SELENIUM CARRY-OVER IN GaInP: GROWTH-RATE LAW FOR A DESORBING IMPURITY
Solution key (20 marks)

QUESTION

A GaInP layer is grown from the vapour after a selenium-doped layer. Selenium left in the reactor supplies a constant flux to the growing surface. Selenium atoms in the surface layer either desorb or are buried by the growing crystal.

(a) Find the selenium concentration C in the crystal from a balance on the surface layer. (6 marks)
(b) Find C again by following the fate of a single selenium atom. (6 marks)
(c) Find the limits of fast and slow growth, and evaluate C for a model layer at three growth rates. (4 marks)
(d) State what each route assumes. (4 marks)

SYMBOLS AND COMMON PREMISES

F = selenium atoms entering the surface layer per unit area and time; atoms that rebound without entering are not counted
k_d = desorption rate per selenium atom in the surface layer, in 1/s
a = thickness of the surface layer
G = growth rate, the thickness of crystal added per unit time, G > 0
C = selenium atoms per unit volume of buried crystal

F, k_d, a and G are constant in time, and F, k_d and a do not depend on G. The surface layer moves up with the surface and keeps its thickness. Selenium is mixed evenly through it at every moment. Once below the layer, a selenium atom stays where it is.

(a) FIRST DERIVATION: BALANCE ON THE SURFACE LAYER

Let N(t) be the number of selenium atoms in the surface layer per unit area. Even mixing makes the concentration in the layer N/a.

In a short time dt, three things change N:

1. Arrival adds F dt.
2. Desorption removes k_d N dt.
3. The surface advances by G dt, so a slice of that thickness passes out through the lower face of the layer. It carries away (N/a) G dt.

The balance is therefore

dN/dt = F − k_d N − (G/a) N = F − λN, with λ = k_d + G/a.

Multiplying by exp(λt) gives

d[N exp(λt)]/dt = F exp(λt).

Integrating from 0 to t, with N(0) = N₀, gives

N(t) = F/λ + (N₀ − F/λ) exp(−λt).

Since λ > 0, the second term dies away and N tends to F/λ whatever the value of N₀. The slice being buried has the concentration of the layer, so in the steady state

C = N/a = F/(aλ) = F/[a(k_d + G/a)],

C = F/(G + a k_d).

The starting amount N₀ includes selenium left on the surface by the previous layer. In time t the crystal grows by h = Gt, so the departure from the steady concentration falls as exp(−h/ℓ), where

ℓ = G/λ = aG/(G + a k_d).

This length is less than a, because G/(G + a k_d) < 1 for k_d > 0. If N₀ > F/λ, the concentration starts above the steady level and falls to it; if N₀ < F/λ, it rises to the steady level from below.

(b) SECOND DERIVATION: FATE OF A SINGLE ATOM

Follow one selenium atom from its entry into the surface layer at age t = 0.

In a short time dt it desorbs with probability k_d dt. In the same time a slice of thickness G dt leaves the layer at the bottom. The atom is equally likely to be at any depth in the layer, so it lies in that slice with probability G dt/a.

Let S(t) be the probability that the atom is still in the layer at age t. Then

dS/dt = −(k_d + G/a) S, S(0) = 1,

so S(t) = exp(−λt), with λ = k_d + G/a.

The probability of burial between ages t and t + dt is (G/a) S(t) dt. The probability that the atom is ever buried is the integral over all ages:

P = ∫₀^∞ (G/a) exp(−λt) dt = (G/a)/λ = G/(G + a k_d).

Now count the buried atoms. Let growth run for a time T from a surface free of selenium. An atom that enters at time s has a time T − s in which to be buried, and the probability that this happens is

∫₀^(T−s) (G/a) exp(−λt) dt = P[1 − exp(−λ(T − s))].

The expected number buried per unit area by time T is

B(T) = ∫₀^T F P[1 − exp(−λ(T − s))] ds = F P{T − [1 − exp(−λT)]/λ}.

The crystal grown in this time has thickness GT. Its mean concentration is B(T)/(GT). As T grows without bound, the term in 1/λ divided by T vanishes, leaving

C = F P/G = (F/G) · G/(G + a k_d),

C = F/(G + a k_d).

This agrees with part (a). The factor F/G is the concentration if every atom is buried, and P is the fraction that escapes desorption.

(c) LIMITS AND VALUES

The two rates to compare are G and a k_d, both in units of length per time.

Fast growth, G ≫ a k_d: C → F/G. Nearly every atom is buried, and a faster-growing crystal spreads the same flux through more volume.

Slow growth, G ≪ a k_d: C → F/(a k_d), independent of G. Desorption balances arrival and fixes the concentration of the surface layer, which the crystal then copies.

Between the limits, the slope on logarithmic axes is

d ln C/d ln G = −G/(G + a k_d).

It runs from 0 in slow growth to −1 in fast growth and equals −1/2 at G = a k_d.

For the model layer, take the assumed values F = 10¹⁰ cm⁻² s⁻¹, a = 0.3 nm and k_d = 2 s⁻¹. Then a k_d = 0.600 nm/s, and the slow-growth limit is F/(a k_d) = 1.67 × 10¹⁷ cm⁻³.

G = 0.06 nm/s: P = 0.0909, C = 1.52 × 10¹⁷ cm⁻³
G = 0.6 nm/s: P = 0.500, C = 8.33 × 10¹⁶ cm⁻³
G = 6 nm/s: P = 0.909, C = 1.52 × 10¹⁶ cm⁻³

Each step raises G by the same factor, 10. The first step lowers C by a factor of 1.82, the second by a factor of 5.50. At the highest rate the fast-growth limit F/G is 1.67 × 10¹⁶ cm⁻³, which is 1.10 times the full result. These values belong to the model layer.

The passage from slow to fast growth is plotted for the model layer as C against G, together with the two limits, with F = 10¹⁰ cm⁻² s⁻¹, a = 0.3 nm and k_d = 2 s⁻¹ held fixed. The full result leaves the level F/(a k_d) as G rises and approaches the falling line F/G. The limits cross at G = a k_d = 0.600 nm/s, where C is half the value that either limit gives.

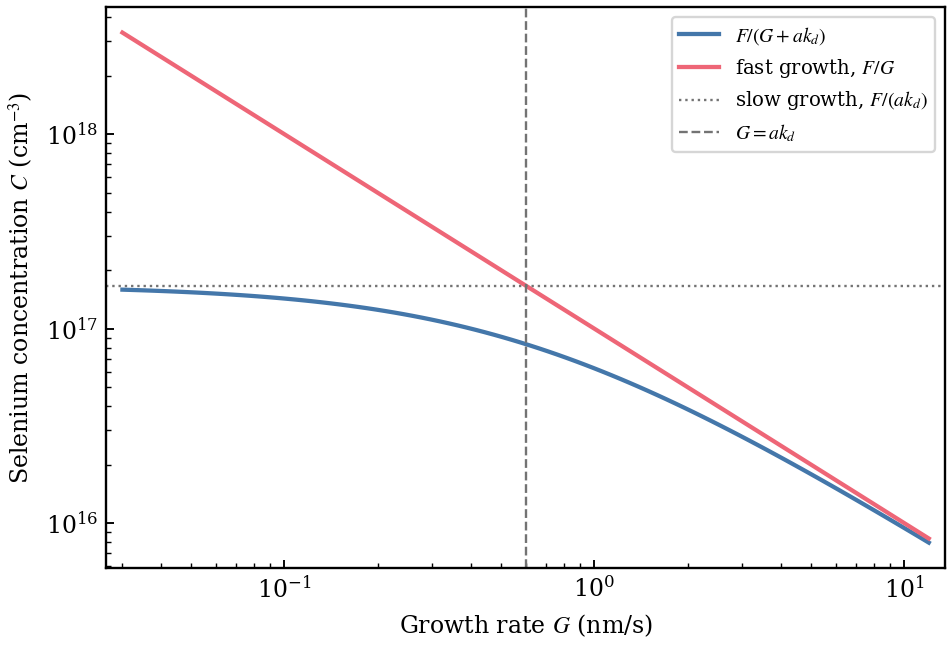

(d) WHAT EACH ROUTE ASSUMES

Both routes use the common premises listed at the start.

The balance in (a) further assumes:

• The total desorption rate per unit area is k_d N, proportional to the amount present.
• The slice leaving the layer has the mean concentration N/a.
• The steady state has been reached, so that dN/dt = 0.

It deals with totals and does not need the history of any one atom. Its result is the local concentration in crystal grown after the initial transient.

The single-atom route in (b) further assumes:

• Each atom has the same desorption probability per unit time, whatever its age and however many other selenium atoms are present.
• Each atom is equally likely to be at any depth in the layer, whatever its age.
• Growth lasts long enough for the atoms still in the surface layer at the end to be a vanishing share of those counted.

It does not set dN/dt to zero. Its result is the expected concentration averaged over the grown thickness.

Even mixing matters to both routes. To see its effect, replace it by a different premise: each crystal layer of thickness a starts free of selenium, lies exposed for a time a/G, and is then covered all at once. During exposure dN/dt = F − k_d N with N(0) = 0, so the covered layer has

C′ = N(a/G)/a = [F/(a k_d)] [1 − exp(−a k_d/G)].

This has the same two limits, F/G and F/(a k_d), but a different curve between them. With y = a k_d/G > 0, the inequality exp(y) > 1 + y gives 1 − exp(−y) > y/(1 + y), and hence C′ > C. At G = 0.6 nm/s the model layer would have C′ = 1.05 × 10¹⁷ cm⁻³ in place of C = 8.33 × 10¹⁶ cm⁻³. The limits thus survive this change of burial premise, while the form F/(G + a k_d) at intermediate growth rates rests on even mixing.